**Student:** A Langmuir site gives a coverage linear in pressure $p$ as $p\to0$. Surely two kinds of site already give a power $p^a$ with $a<1$?

**Lecturer:** No. With site fractions $w_i$ and binding constants $K_i$,

$$\frac{\theta}{p}=\sum_i\frac{w_iK_i}{1+K_ip}\;\to\;\sum_i w_iK_i ,$$

which is finite for any finite number of site kinds. The limit stays linear. So keep one site, but draw its energy from an unbounded distribution.

Consider a model of NH₃ on amorphous silica at 300 K. Each site holds at most one molecule, sites do not interact, and the gas is ideal and in equilibrium with them. Let $E\ge0$ be the binding energy in excess of the weakest site's, with

$$K=K_0e^{E/kT},\qquad f(E)=\frac{e^{-E/E_m}}{E_m},\qquad a=\frac{kT}{E_m}.$$

I assume an exponent $a$ of 0.5, hence $E_m=2kT$, which is 51.7 meV, and a $K_0$ of 10⁻⁶ Pa⁻¹.

**Student:** That still leaves an integral over all energies.

**Lecturer:** Use $t=e^{-E/E_m}$, the fraction of sites binding more strongly than $E$. It is uniform on $(0,1)$, and $e^{E/kT}=t^{-2}$. With $x=K_0p$,

$$\theta=\int_0^1\frac{x\,dt}{x+t^2}=\sqrt x\,\arctan\frac1{\sqrt x}\;\to\;\frac{\pi}{2}\sqrt x\qquad(x\to0).$$

**Student:** I would count the sites with $Kp>1$ as full and the rest as empty. That gives $t<\sqrt x$, so $\theta=\sqrt x$. Where does $\pi/2$ come from?

**Lecturer:** From partial filling. Put $t=\sqrt x\,s$, so that a site's occupancy is $1/(1+s^2)$. Your "full" sites, $s<1$, contribute $\frac{\pi}{4}\sqrt x$. Your "empty" ones contribute another $\frac{\pi}{4}\sqrt x$ in the limit.

**Student:** Does this agree with the general law?

**Lecturer:** For $0<a<1$, the same steps with $t=x^as$ give

$$\theta=x^a\int_0^{x^{-a}}\frac{ds}{1+s^{1/a}}\;\to\;\frac{\pi a}{\sin\pi a}\,(K_0p)^a .$$

At $a=1/2$ the prefactor is $\pi/2$, as found. In numbers:

| $p$ / Pa | $\theta$, closed form | $\theta$, limiting law | shortfall from the law / % |
|---|---|---|---|
| 1 | 0.001570 | 0.001571 | 0.064 |
| 100 | 0.01561 | 0.01571 | 0.64 |
| 10000 | 0.1471 | 0.1571 | 6.3 |

**Student:** So $K_0p\ll1$ is all I need to check?

**Lecturer:** Not if $a$ is close to 1. The limiting law adds the tail $s>x^{-a}$, and dropping the 1 in its denominator bounds the excess:

$$0<\frac{\pi a}{\sin\pi a}x^a-\theta<\frac{a\,x}{1-a}.$$

Divide by the limiting law and use $\sin\pi a=\sin\pi(1-a)<\pi(1-a)$. The relative shortfall is then below $x^{1-a}$, so $(K_0p)^{1-a}\ll1$ is sufficient. For an assumed exponent of 0.9 and a $K_0p$ of 0.0100, the shortfall is 62 %, although $K_0p$ is small.

How small must $K_0p$ be before the limiting law can be trusted? The plot shows the relative shortfall of $\theta$ from the law against $K_0p$, with $a$ held fixed along each curve. The closer $a$ is to 1, the more slowly the shortfall fades as the pressure drops: at the marked $K_0p$ it is 6.3 % for $a$ = 0.5, but 62 % for $a$ = 0.9.

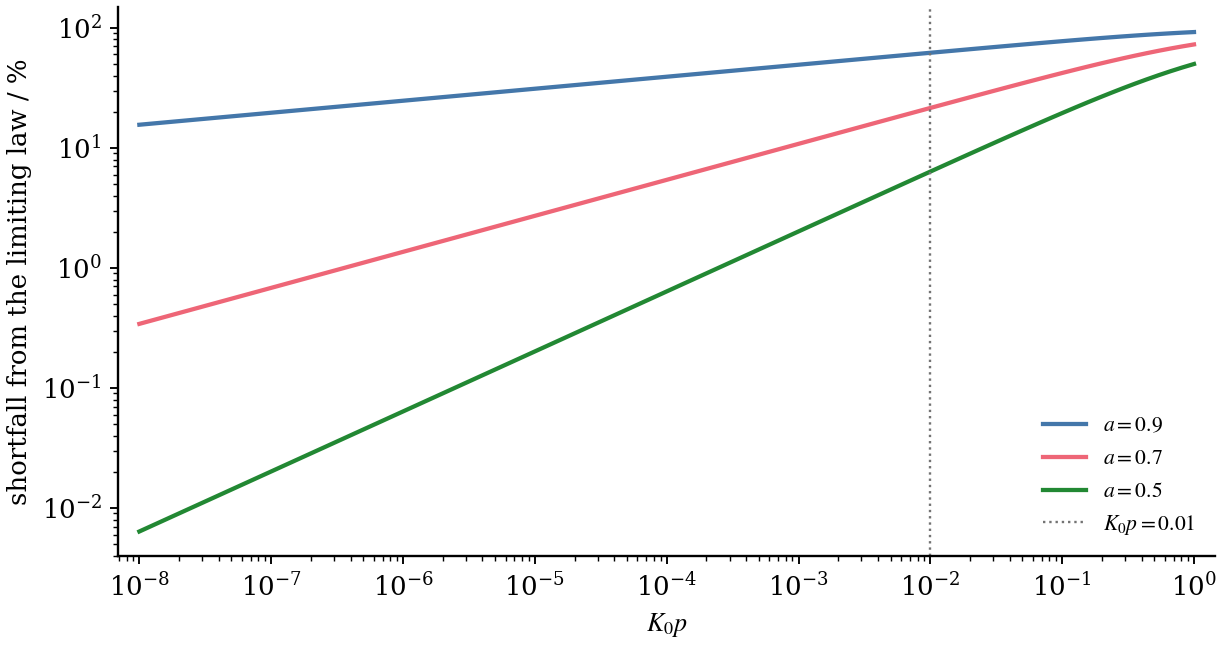

